Dear colleague,

Two impurities in a current-carrying metal scatter the electrons coherently, so the wind force on the pair contains an interference term. For equal weak scatterers a distance R apart along the electron drift, I shall derive for you

F_pair/(2F₁) = 1 + ⟨h(qR)⟩,

h(x) = 3[sin x/x + 2 cos x/x² − 2 sin x/x³].

Here F₁ is the wind force on one isolated impurity and ħq is the momentum transferred in a collision. The brackets denote the average over 0 ≤ q ≤ 2k_F with weight q³|V(q)|², where k_F is the Fermi wave number and V(q) is the Fourier transform of the potential of one impurity.

Premises

Bold letters are vectors, and the same letters in ordinary type are their lengths. The result holds under four premises.

First, the conduction electrons are independent particles of mass m and energy ε = ħ²k²/(2m), with two spin states, in a large volume Ω at zero temperature. Their density is n = k_F³/(3π²), and their Fermi energy is E_F = ħ²k_F²/(2m).

Second, the electrons that meet the impurities occupy a Fermi sphere displaced by m𝐮/ħ. The drift velocity 𝐮 corresponds to the current density 𝐣 = −ne𝐮, with e the elementary charge. I work to first order in 𝐮. The electrons suffer no other collision while they cross the pair, so the mean free path is taken as infinite on the scale of R.

Third, each impurity is held fixed and acts on an electron through the same real, spherically symmetric, short-ranged potential energy φ(r), which includes the screening. The potentials of the two impurities add. They are weak in the sense that I keep the lowest order of the scattering rate, the second order in φ, which is given by Fermi's golden rule.

Fourth, the wind force 𝐅 is the momentum that the electrons hand to the impurities per unit time. By this definition it excludes the direct force of the applied electric field on the ions.

Step 1. The scattering rate

Let an electron pass from the plane wave 𝐤 to the plane wave 𝐤′, both normalised in Ω, and put 𝐪 = 𝐤 − 𝐤′. The impurities then receive the momentum ħ𝐪. For one impurity at the origin the matrix element is V(q)/Ω, with

V(q) = ∫ φ(r) exp(i𝐪·𝐫) d³r.   (1)

Because φ is spherically symmetric, V does not depend on the direction of 𝐪.

Moving the impurity to a point 𝐚 multiplies its matrix element by exp(i𝐪·𝐚). For two impurities at +𝐑/2 and −𝐑/2 the two phase factors add to 2 cos(𝐪·𝐑/2). The squared matrix element therefore acquires the factor

S(𝐪) = 4 cos²(𝐪·𝐑/2) = 2[1 + cos(𝐪·𝐑)].   (2)

Setting S = 1 gives back the single impurity, so one calculation covers both cases. With ε and ε′ the initial and final energies, the golden rule gives the rate

Γ(𝐤→𝐤′) = [2π/(ħΩ²)] |V(q)|² S(𝐪) δ(ε − ε′).   (3)

Since S is even in 𝐪, this rate is unchanged when 𝐤 and 𝐤′ are exchanged.

Step 2. The momentum balance

Write f and f′ for the occupations of 𝐤 and 𝐤′. A transition needs a filled initial state and an empty final state, and it conserves the spin. With a factor 2 for spin, the fourth premise reads

𝐅 = 2 Σ ħ𝐪 Γ f(1 − f′),

where the sum runs over all 𝐤 and 𝐤′. Exchanging the two summation labels reverses 𝐪 and leaves Γ unchanged. I average the original and the exchanged sums and use f(1 − f′) − f′(1 − f) = f − f′. The products of occupations cancel, leaving

𝐅 = Σ ħ𝐪 Γ (f − f′).   (4)

Let f₀(ε) be the equilibrium step function, whose derivative is −δ(ε − E_F). The displaced sphere has f equal to f₀ evaluated at the energy of the wave vector 𝐤 − m𝐮/ħ. To first order in 𝐮 that energy is ε − ħ𝐤·𝐮, so

f = f₀(ε) + ħ(𝐤·𝐮) δ(ε − E_F).

The rate (3) enforces ε′ = ε. The equilibrium parts thus drop out of the difference, and

f − f′ = ħ(𝐪·𝐮) δ(ε − E_F).   (5)

Now insert (3) and (5) into (4), replace each sum over wave vectors by Ω/(2π)³ times an integral, and take 𝐤 and 𝐪 as the integration variables. The volume cancels:

𝐅 = [ħ/(2π)⁵] ∫ d³q 𝐪 (𝐪·𝐮) |V(q)|² S(𝐪) J(q),   (6)

J(q) = ∫ d³k δ(ε(𝐤) − E_F) δ(ε(𝐤 − 𝐪) − E_F).

Step 3. The phase space at fixed transfer

The first delta function in J sets k = k_F. Its radial integral supplies the factor k_F² × m/(ħ²k_F) = mk_F/ħ². If γ is the angle between 𝐤 and 𝐪, the argument of the second delta function becomes

(ħ²/2m)(q² − 2k_F q cos γ).

It vanishes at cos γ = q/(2k_F), which lies within the range of integration when q < 2k_F. The integral over cos γ then gives m/(ħ²k_F q), and the azimuth gives 2π. Hence

J(q) = 2πm²/(ħ⁴q) for 0 < q < 2k_F,   (7)

and J = 0 for q > 2k_F.

Write 𝐪 = q𝐬, with 𝐬 a unit vector and dω its element of solid angle. Then (6) becomes

𝐅 = [m²/(16π⁴ħ³)] ∫ dq q³|V(q)|² ∫ dω 𝐬 (𝐬·𝐮) S(q𝐬).   (8)

Here and below, integrals over q run from 0 to 2k_F. You can now count the powers in the weight q³: two come from the volume element, one from the momentum transferred and one from the occupation difference (5), while the phase space (7) removes one.

Step 4. One impurity

For S = 1 the angular integral follows from isotropy. The mean square of each Cartesian component of 𝐬 is 1/3, and mixed products average to zero, so ∫ dω 𝐬 (𝐬·𝐮) = (4π/3)𝐮. Therefore

𝐅₁ = K𝐮,   K = m²M/(12π³ħ³),   M = ∫ q³|V(q)|² dq.   (9)

The coefficient K is positive. The force points along the electron drift and against the electric current.

Step 5. The pair along the drift

Let 𝐑 be parallel to 𝐮, take this direction as the polar axis, and call μ the cosine of the polar angle of 𝐬. With x = qR, equation (2) reads S = 2[1 + cos(xμ)]. Since S is independent of the azimuth, the force components across the axis integrate to zero. The angular integral for the component along the axis is

4πu ∫₀¹ μ² × 2[1 + cos(xμ)] dμ = (4π/3)u × 2[1 + h(x)],

where I have used the evenness of the integrand in μ and defined

h(x) = 3 ∫₀¹ μ² cos(xμ) dμ.   (10)

Two integrations by parts give

∫₀¹ μ² cos(xμ) dμ = sin x/x − (2/x) ∫₀¹ μ sin(xμ) dμ,

∫₀¹ μ sin(xμ) dμ = −cos x/x + sin x/x²,

and together they yield

h(x) = 3[sin x/x + 2 cos x/x² − 2 sin x/x³].

Putting the angular integral into (8) and dividing by twice the force (9) gives the result:

F_pair/(2F₁) = 1 + ⟨h(qR)⟩,

⟨h(qR)⟩ = (1/M) ∫ q³|V(q)|² h(qR) dq.   (11)

The drift speed and the overall strength of the potential cancel in this ratio.

Consequences

Each impurity takes half of the force. Inversion through the midpoint of the pair exchanges the impurities, which I call A and B, and reverses both 𝐮 and every force. Thus 𝐅_A(𝐮) = −𝐅_B(−𝐮), and the terms linear in 𝐮 are equal. The ratio (11) is therefore also the factor by which a neighbour changes the wind force on one impurity.

Equation (10) gives |h| ≤ 1 and h(0) = 1. As the weight is non-negative, the ratio lies between 0 and 2, and the force on the pair cannot point against the drift. For R → 0 the force tends to 4F₁, the force on one scatterer of doubled amplitude.

The derivative h′(x) = −3 ∫₀¹ μ³ sin(xμ) dμ is negative for 0 < x ≤ π, and h(π) = −6/π². So h has one zero in this interval, at x₀ = 2.08. A pair with 2k_F R < x₀ feels more than 2F₁, whatever the shape of the potential.

For large separations, write the integrand of (11) with

q³h(qR) = 3[q² sin(qR)/R + 2q cos(qR)/R² − 2 sin(qR)/R³].

If |V|² has two continuous derivatives, integration by parts shows that the upper limit of the first term contributes at order R⁻², and everything else at order R⁻³ or beyond:

⟨h(qR)⟩ = −12k_F² |V(2k_F)|² cos(2k_F R)/(MR²) + O(R⁻³).

When V(2k_F) ≠ 0, the interference thus oscillates in R with period π/k_F.

Other orientations follow because (8) is linear in 𝐮. Split 𝐮 into a part 𝐮_∥ along 𝐑 and a part 𝐮_⊥ across it, and keep 𝐑 as the polar axis. Mixed products of components of 𝐬 vanish on integration over the azimuth, and the square of a transverse component averages to (1 − μ²)/2. For 𝐮_⊥ the function h is therefore replaced by

g(x) = (3/2) ∫₀¹ (1 − μ²) cos(xμ) dμ = 3(sin x − x cos x)/x³,

and, with the same weight in both averages,

𝐅_pair = K[2(1 + ⟨h⟩)𝐮_∥ + 2(1 + ⟨g⟩)𝐮_⊥].   (12)

A numerical illustration

I take a model metal line that stands for Mg containing a pair of Li atoms. All its material parameters are assumed, so the results belong to the model and not to the real alloy. I assume the free-electron mass, 2 conduction electrons per host atom, 4 × 10²² atoms per cm³, and a separation R = 0.3 nm. These give k_F = 13.3 nm⁻¹ and 2k_F R = 8.00.

For each solute I assume the Gaussian potential φ(r) = U₀ exp(−r²/(2b²)), with U₀ = 0.2 eV and b = 0.1 nm. Equations (1) and (9) then give

V(q) = (2π)^(3/2) U₀b³ exp(−q²b²/2),

F₁ = [m²uU₀²b²/(3ħ³)] [1 − (1 + a) exp(−a)],

where a = 4k_F²b² = 7.11.

At a current density of 10⁶ A/cm² the drift speed is u = j/(ne) = 0.780 m/s, a fraction 5.1 × 10⁻⁷ of the Fermi velocity ħk_F/m. The force on an isolated solute is F₁ = 0.117 eV/cm.

The weight q³ exp(−q²b²) peaks at q = √(3/2)/b. There qR = 3.67, and h has the negative value −0.736. Numerical integration of (11) over the whole range gives ⟨h⟩ = −0.383, so for the pair along the drift

F_pair/(2F₁) = 0.617.

The pair feels 0.145 eV/cm, compared with 0.234 eV/cm for two isolated solutes. If you turn the same pair across the drift, (12) gives ⟨g⟩ = 0.191 and a force of 0.279 eV/cm. In this model, interference lowers the wind force on each solute by 38 percent when the pair lies along the drift and raises it by 19 percent when the pair lies across it.

A pair along the drift feels less force than the same pair across it, as you can see from the two ratios F_pair/(2F₁) plotted against R at fixed k_F = 13.3 nm⁻¹ and b = 0.1 nm. Both start from 2 at small R and approach 1 when the solutes are far apart. Across the drift the ratio stays above 1 over the range shown, whereas along the drift it falls below 1 and has its minimum near the separation R = 0.3 nm that I assumed.

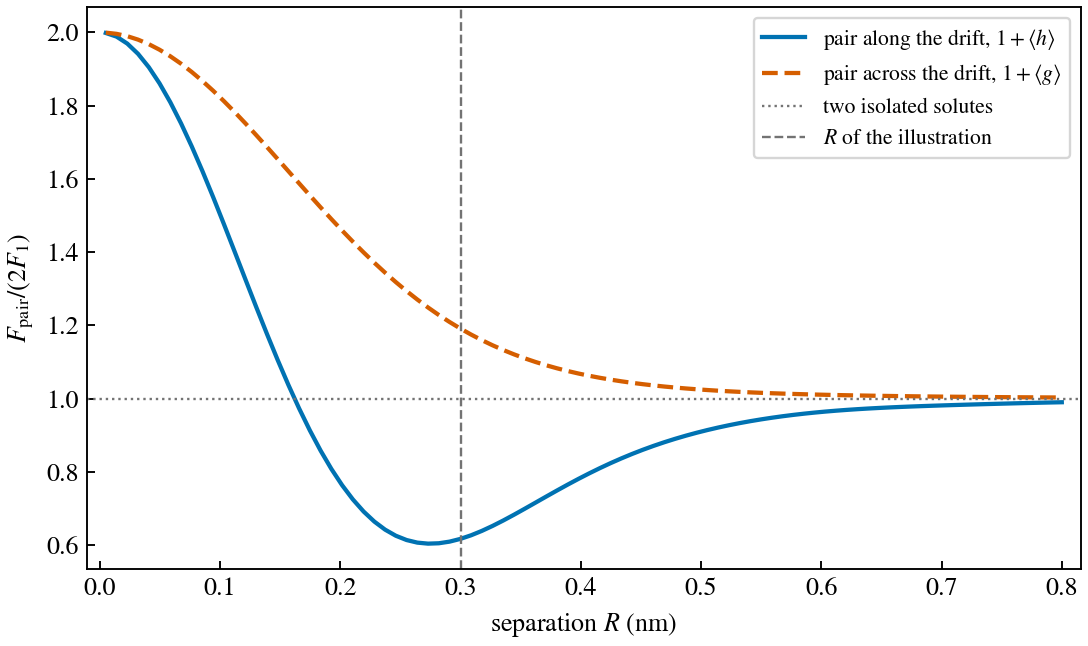

